# Damping of the mesh error by smearing and the optimal width

## Problem and conventions

A slow d band of a metal such as Pd is modelled by the one-dimensional band $\varepsilon(\kappa)=-W\cos\kappa$, where $\kappa=ka$, $a$ is the lattice constant and $W$ is the half-width. Find how smearing of width $\sigma$ damps the error of an $N$-point Brillouin-zone mesh, and find the width that minimises the total error.

The chemical potential is fixed at $\mu=-W\cos\theta$, with $\theta=k_Fa$ between $0$ and $\pi$ and $\theta\ne\pi/2$. The mesh $\kappa_j=2\pi j/N$ corresponds to a supercell of length $L=Na$. Define

$$u=\frac{\hbar v_F}{a}=W\sin\theta,\qquad s=\frac{\sigma L}{\hbar v_F}=\frac{\sigma N}{u}.$$

The occupation is $f(x)$ with $x=(\varepsilon-\mu)/\sigma$. Its kernel $d(x)=-f'(x)$ is even and has unit integral.

| Scheme | $f(x)$ | $d(x)$ |
|---|---|---|
| Fermi–Dirac | $1/(e^x+1)$ | $1/[4\cosh^2(x/2)]$ |
| Gaussian | $\tfrac12\operatorname{erfc}x$ | $e^{-x^2}/\sqrt\pi$ |

With $F(\kappa)=f\big((\varepsilon(\kappa)-\mu)/\sigma\big)$, the electron count per cell and spin is

$$n_N=\frac1N\sum_{j=0}^{N-1}F(\kappa_j),\qquad n_\infty=\frac1{2\pi}\int_{-\pi}^{\pi}F\,\mathrm d\kappa. \tag{1}$$

The target is the unsmeared integral $\theta/\pi$. The total error is the sum of the **mesh error** $\Delta=n_N-n_\infty$ and the **bias** $b=n_\infty-\theta/\pi$. The sign $\simeq$ denotes leading order as $N\to\infty$ at fixed $\theta$ with $s^4/N\to0$, taken term by term in a sum.

## Result to be derived

The mesh error is a sum of alias terms, one for each multiple $mL$ of the supercell length:

$$\Delta\simeq\frac{2}{\pi N}\sum_{m=1}^\infty\frac{\sin(mk_FL)}{m}\,D(ms),\qquad D(s)=\int_{-\infty}^\infty d(x)\,e^{isx}\,\mathrm dx, \tag{2}$$

$$D_{\rm FD}(s)=\frac{\pi s}{\sinh\pi s},\qquad D_{\rm G}(s)=e^{-s^2/4}. \tag{3}$$

The bias is

$$b\simeq-\frac{M_2\cot\theta}{2\pi}\left(\frac sN\right)^2, \tag{4}$$

where the second moment $M_2$ of the kernel is $\pi^2/3$ for Fermi–Dirac and $1/2$ for Gaussian smearing.

For large $s$, (3) gives $-\ln D=cs^q+O(\ln s)$, with $(q,c)=(1,\pi)$ for Fermi–Dirac and $(2,1/4)$ for Gaussian smearing. The term $m=1$ then has the dominant amplitude. Its sign oscillates with $k_FL$, so the optimal width is defined as the minimiser of the envelope

$$\mathcal E(s)=\frac{A}{N^r}D(s)+B\left(\frac sN\right)^p. \tag{5}$$

For the count, $r=1$, $p=2$, $A=2/\pi$ and $B=M_2|\cot\theta|/2\pi$. For any bias proportional to $\sigma^p$ with $p>r$,

$$\sigma_*\simeq\frac{\hbar v_F}{Na}\,s_0,\qquad \mathcal E_*\simeq B\left(\frac{s_0}{N}\right)^p,\qquad s_0=\left[\frac{(p-r)\ln N}{c}\right]^{1/q}. \tag{6}$$

Thus the width scales as $(\ln N)^{1/q}/N$ and the error as $(\ln N)^{p/q}/N^p$.

## Route 1: count states, then average over the Fermi level

**Step 1. The sharp count.** For a sharp Fermi level $E$ inside the band, the occupied states have $|\kappa|<\vartheta(E)=\arccos(-E/W)$. This interval holds $2\lfloor N\vartheta/2\pi\rfloor+1$ mesh points, provided none lies on its ends. The fractional part of a non-integer $y$ has the Fourier series

$$y-\lfloor y\rfloor=\frac12-\sum_{m\ge1}\frac{\sin2\pi my}{\pi m}.$$

Setting $y=N\vartheta/2\pi$ gives the sharp count

$$n_N^0(E)=\frac{\vartheta}{\pi}+\frac{2}{\pi N}\sum_{m\ge1}\frac{\sin mN\vartheta}{m}. \tag{7}$$

With $\vartheta=0$ below the band and $\vartheta=\pi$ above it, (7) holds there too.

**Step 2. Smearing is an average.** Let $\Theta$ be the unit step. Since $f(x)$ is the integral of $d$ from $x$ to infinity,

$$f\!\left(\frac{\varepsilon-\mu}{\sigma}\right)=\int d(x)\,\Theta(\mu+\sigma x-\varepsilon)\,\mathrm dx .$$

Hence $n_N=\int d(x)\,n_N^0(\mu+\sigma x)\,\mathrm dx$. The first term of (7) averages to $n_\infty$. The partial sums of the series are uniformly bounded, so it can be integrated term by term:

$$\Delta=\frac{2}{\pi N}\sum_{m\ge1}\frac1m\int d(x)\,\sin\!\big[mN\vartheta(\mu+\sigma x)\big]\,\mathrm dx .$$

**Step 3. Expand the phase.** At $E=\mu$ the derivatives are $\vartheta'=1/u$ and $\vartheta''=-\cot\theta/u^2$. Therefore

$$mN\vartheta(\mu+\sigma x)=mk_FL+msx-\frac{m s^2\cot\theta}{2N}\,x^2+\dots \tag{8}$$

Keep the first two terms. Because $d$ is even, the average of $\sin(mk_FL+msx)$ is $\sin(mk_FL)\,D(ms)$, which proves (2).

The third term of (8) adds

$$\frac{s^2\cot\theta}{\pi N^2}\sum_{m\ge1}\cos(mk_FL)\,D''(ms)$$

to $\Delta$. This correction is itself damped, through $D''$.

**Step 4. The transforms.** For Fermi–Dirac smearing, the substitution $y=e^x$ gives Euler's beta integral, and the reflection formula evaluates it:

$$D_{\rm FD}=\int_0^\infty\frac{y^{is}\,\mathrm dy}{(1+y)^2}=\Gamma(1+is)\,\Gamma(1-is)=\frac{\pi s}{\sinh\pi s}.$$

For the Gaussian, completing the square, $-x^2+isx=-(x-is/2)^2-s^2/4$, gives $D_{\rm G}=e^{-s^2/4}$. This proves (3). At large $s$ the correction in Step 3, relative to the amplitude of its alias term, is of order $s^2/N$ for Fermi–Dirac and $s^4/N$ for Gaussian smearing. Both vanish in the stated limit.

**Step 5. The bias.** Average the Taylor series of $\vartheta/\pi$ over the kernel. The linear term drops out and leaves $b\simeq M_2\sigma^2\vartheta''/2\pi$. The moments follow from (3) as $M_2=-D''(0)$, which is $\pi^2/3$ or $1/2$. With $\sigma/u=s/N$, this is (4).

**Step 6. The optimum by differentiation.** At bounded $s$ the envelope is of order $N^{-r}$. For $p>r$ a slowly growing $s$ gives less, so the minimiser $s_*$ grows without bound. It satisfies

$$A\,|D'(s_*)|=pB\,s_*^{\,p-1}N^{r-p}. \tag{9}$$

Taking logarithms gives $cs_*^q=(p-r)\ln N+O(\ln\ln N)$, so $s_*\simeq s_0$. By (9), the ratio of the alias term to the bias term in (5) is

$$\frac{pD(s_*)}{s_*|D'(s_*)|}\simeq\frac{p}{qc\,s_*^q}\to0 .$$

The minimum is therefore $B(s_0/N)^p$ at leading order, which proves (6).

## Route 2: contour integration in the complex wave number

**Step 1. The mesh sum as a contour integral.** The function $1/(e^{iN\kappa}-1)$ has a pole of residue $1/(iN)$ at each mesh point. Take an anticlockwise rectangle that encloses one period of the real axis and no singularity of $F$. Then

$$n_N=\frac1{2\pi}\oint\frac{F(\kappa)\,\mathrm d\kappa}{e^{iN\kappa}-1}.$$

The vertical sides cancel by periodicity. On the lower side, expand the factor multiplying $F$ as $\sum_{m\ge1}e^{-imN\kappa}$. On the upper side, which runs from right to left, expand it as $-\sum_{m\ge0}e^{imN\kappa}$. The term $m=0$ is $n_\infty$. Since $F$ is even, the other terms pair up:

$$\Delta=2\sum_{m\ge1}I_{mN},\qquad I_M=\frac1{2\pi}\int_{-\pi}^{\pi}F(\kappa)\,e^{iM\kappa}\,\mathrm d\kappa. \tag{10}$$

**Step 2. Fermi–Dirac smearing: poles.** The occupation has poles at $\varepsilon=\mu\pm i\pi\sigma(2l+1)$, $l=0,1,\dots$, with residue $-\sigma$ in the variable $\varepsilon$. In the upper half of the $\kappa$ plane they lie at

$$\kappa_l=\arccos\!\left[\cos\theta-\frac{i\pi\sigma(2l+1)}{W}\right]$$

and at the mirror points $-\kappa_l^*$. Raise the path to $\operatorname{Im}\kappa\to\infty$ along lines that pass between the poles. On these lines $F$ stays bounded and $e^{iM\kappa}$ tends to zero. The residues of each mirror pair combine to give

$$I_M=\frac{2\sigma}{W}\sum_{l\ge0}\operatorname{Im}\frac{e^{iM\kappa_l}}{\sin\kappa_l}.$$

The sum over $m$ in (10) is geometric, so for any $N$ and any $\sigma>0$,

$$\Delta=\frac{4\sigma}{W}\sum_{l\ge0}\operatorname{Im}\frac{1}{\sin\kappa_l\,\big(e^{-iN\kappa_l}-1\big)}. \tag{11}$$

For small $\sigma$ the poles are at $\kappa_l=\theta+i\pi(2l+1)s/N+O(s^2/N^2)$. Hence

$$I_{mN}\simeq\frac{2s}{N}\sin(mN\theta)\sum_{l\ge0}e^{-\pi ms(2l+1)}=\frac{\sin(mk_FL)}{\pi mN}\,\frac{\pi ms}{\sinh\pi ms}.$$

Inserted in (10), this gives (2) with the Fermi–Dirac factor of (3).

**Step 3. Gaussian smearing: saddles.** Here $F$ has no poles. One integration by parts gives

$$I_M=\frac{1}{2\pi iM}\int_{-\pi}^{\pi}\frac{\varepsilon'(\kappa)}{\sigma\sqrt\pi}\,e^{\Phi}\,\mathrm d\kappa,\qquad \Phi=iM\kappa-\frac{(\varepsilon-\mu)^2}{\sigma^2}.$$

Near $\kappa=\pm\theta$ we have $\varepsilon-\mu\simeq\pm u(\kappa\mp\theta)$. The condition $\Phi'=0$ then places the saddles at

$$\kappa_\pm=\pm\theta+\frac{iM\sigma^2}{2u^2},\qquad \Phi(\kappa_\pm)=\pm iM\theta-\frac{M^2\sigma^2}{4u^2}.$$

For $M=mN$ the cubic term of $\Phi$ at a saddle is of order $s^4/N$ and vanishes in the limit. Since $\Phi''\simeq-2u^2/\sigma^2$, the steepest path is horizontal, and its Gaussian integral is $\sqrt\pi\,\sigma/u$. The two saddles have $\varepsilon'\simeq\pm u$, so

$$I_{mN}\simeq\frac{e^{imN\theta}-e^{-imN\theta}}{2\pi imN}\,e^{-m^2s^2/4}=\frac{\sin(mk_FL)}{\pi mN}\,e^{-(ms)^2/4}.$$

This gives (2) with the Gaussian factor of (3). It also explains the two values of $q$. In the stated limit and for $M=N$, the lowest pole lies at height $\pi s/N$ and gives the exponent $-\pi s$, while the saddles lie at height $s^2/(2N)$ and give the exponent $-s^2/4$.

**Step 4. The bias from the real axis.** The bias is the integral of the departure of $f$ from a step:

$$b=\frac1\pi\int_0^\pi\big[f(x)-\Theta(-x)\big]\,\mathrm d\kappa .$$

The bracket is odd in $x$ and decays at least exponentially. Change variable with $\mathrm d\kappa=\sigma\,\mathrm dx/\varepsilon'$, where

$$\frac1{\varepsilon'}=\frac1{\sqrt{W^2-\varepsilon^2}}=\frac1u-\frac{\sigma x\cot\theta}{u^2}+\dots$$

The constant term integrates to zero, which leaves

$$b\simeq-\frac{2\sigma^2\cot\theta}{\pi u^2}\int_0^\infty xf(x)\,\mathrm dx .$$

The integral is $\pi^2/12$ for Fermi–Dirac and $1/8$ for Gaussian smearing. Each equals $M_2/4$, and (4) follows.

**Step 5. The optimum by comparison of powers.** Put $s=\lambda s_0$ with fixed $\lambda>0$. Then $e^{-cs^q}=N^{-(p-r)\lambda^q}$, and (5) becomes

$$\frac{\mathcal E}{B(s_0/N)^p}=\lambda^p+N^{(p-r)(1-\lambda^q)}\,P,$$

where $P$ behaves as a constant times a power of $\ln N$. For $\lambda<1$ the second term diverges, and because $D$ decreases with $s$, it is larger still for every smaller $\lambda$. For $\lambda>1$ it vanishes, and the ratio tends to $\lambda^p>1$. The minimiser therefore tends to $\lambda=1$ and the minimum ratio tends to 1, which proves (6).

## What each route assumes

**Both routes** take one band in one dimension, a mesh containing $\kappa=0$, a fixed chemical potential and two Fermi points with $v_F\ne0$. The condition $\theta\ne\pi/2$ makes $B$ non-zero. Both minimise the envelope (5) rather than the signed error at one value of $k_FL$. Their optimum satisfies the premise $s^4/N\to0$, because $s_0$ grows as a power of $\ln N$.

**Route 1** works on the real energy axis. It needs the sharp count (7), a function $\vartheta(E)$ that is smooth near $\mu$, and an even, normalised kernel whose tails suppress the band edges. The edges lie at $|x|$ of order $N/s$, where both kernels are smaller than any power of $1/N$. The derivation of (2) uses no analytic continuation. The optimisation uses the derivative of $D$.

**Route 2** needs a band and an occupation that continue analytically to complex $\kappa$, and it treats each scheme separately. For Fermi–Dirac smearing it uses simple poles and reaches (11) without expanding in $\sigma$. For Gaussian smearing it uses the saddle-point expansion about the two Fermi points. It needs neither the counting formula nor the average over Fermi levels. The optimisation uses the monotonic decrease and the large-$s$ form of $D$.

**The logarithm requires $p>r$.** The grand potential $\Omega$ per cell and spin shows why. It is the zone average of $G(\kappa)=-\int_\varepsilon^\infty f\,\mathrm d\varepsilon$, for which $G''=\varepsilon''f-\varepsilon'^2d/\sigma$. Replace $F$ by $G$ in (10) and integrate by parts twice. The term containing $d$ gives $I_M\simeq u\cos(M\theta)D(ms)/(\pi M^2)$, and the term containing $f$ is smaller by a factor of order $1/N$. The sharp grand potential has second derivative $-1/(\pi u)$ with respect to $\mu$, so its bias is $-M_2\sigma^2/(2\pi u)$. Together,

$$\Omega_N(\sigma)-\Omega_\infty(0)\simeq\frac{u}{N^2}\left[\frac2\pi\sum_{m\ge1}\frac{\cos(mk_FL)}{m^2}D(ms)-\frac{M_2s^2}{2\pi}\right].$$

Here $p=r=2$, so the minimiser of the envelope is independent of $N$. The optimal width for $\Omega$ scales as $1/N$ and its error as $1/N^2$, with no logarithm.

## Numbers for the model band

Assume $a$ = 0.4 nm, $W$ = 0.5 eV and $\theta=\pi/3$. The results belong to this model and are not properties of Pd. They start from $u$ = 0.433 eV and $v_F$ = 2.63 × 10⁵ m/s.

For the count with Gaussian smearing, (9) has the closed solution

$$s_*=2\sqrt{\ln\frac{N}{2\pi B}},\qquad \mathcal E_*=\frac{B\,(s_*^2+4)}{N^2},$$

valid for $N>2\pi B$. For Fermi–Dirac smearing, (9) is solved numerically. In the table $\sigma_*=us_*/N$, and the last column is $|n_N-\theta/\pi|$ from the direct sum (1) at that width.

| Scheme | $N$ | $s_0$ | $s_*$ | $\sigma_*$ (meV) | $\mathcal E_*$ | Direct error |
|---|---|---|---|---|---|---|
| Fermi–Dirac | 40 | 1.17 | 2.09 | 22.6 | 0.00112 | 0.00116 |
| Fermi–Dirac | 100 | 1.47 | 2.39 | 10.3 | 2.25 × 10⁻⁴ | 2.23 × 10⁻⁴ |
| Fermi–Dirac | 250 | 1.76 | 2.68 | 4.65 | 4.42 × 10⁻⁵ | 4.33 × 10⁻⁵ |
| Gaussian | 40 | 3.84 | 4.44 | 48.1 | 6.81 × 10⁻⁴ | 7.19 × 10⁻⁴ |
| Gaussian | 100 | 4.29 | 4.84 | 20.9 | 1.26 × 10⁻⁴ | 1.27 × 10⁻⁴ |
| Gaussian | 250 | 4.70 | 5.20 | 9.01 | 2.28 × 10⁻⁵ | 2.27 × 10⁻⁵ |

In every row the direct error agrees with the envelope to within 15 percent, and $s_*$ exceeds its leading-logarithm value $s_0$. Without smearing, (7) gives an error of 0.00333 at $N$ = 100, more than ten times either smeared error on that mesh.

The error in the count is plotted against $s$ at $N$ = 100 and $\theta=\pi/3$, both as the envelope (5) and as the direct error $|n_N-\theta/\pi|$. The direct error falls from its unsmeared value as the alias terms are damped, passes through a minimum close to $s_*$, and then rises as $s^2$ with the bias. The Gaussian envelope has its minimum at the larger width, $s_*$ = 4.84 against 2.39 for Fermi–Dirac smearing, and reaches the lower error.

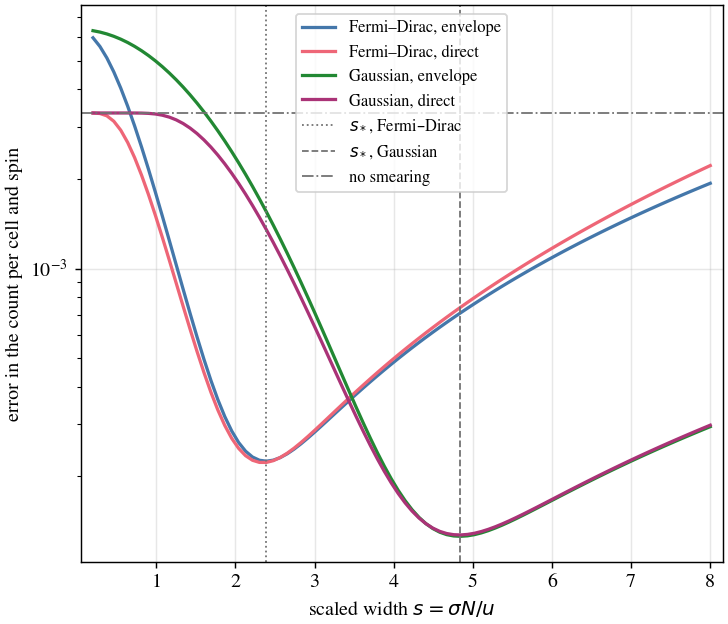

At fixed $\theta$ and $N$, the envelope (5) depends on $v_F$ through $s$ alone. A slower band therefore reaches the same minimum error in the count with a proportionally smaller width. For example, at $N$ = 100 the optimal Gaussian width multiplies the first alias term of the model band by 0.00289. For a band four times as fast, the same width gives a factor of 0.694, and the optimal width is 83.8 meV.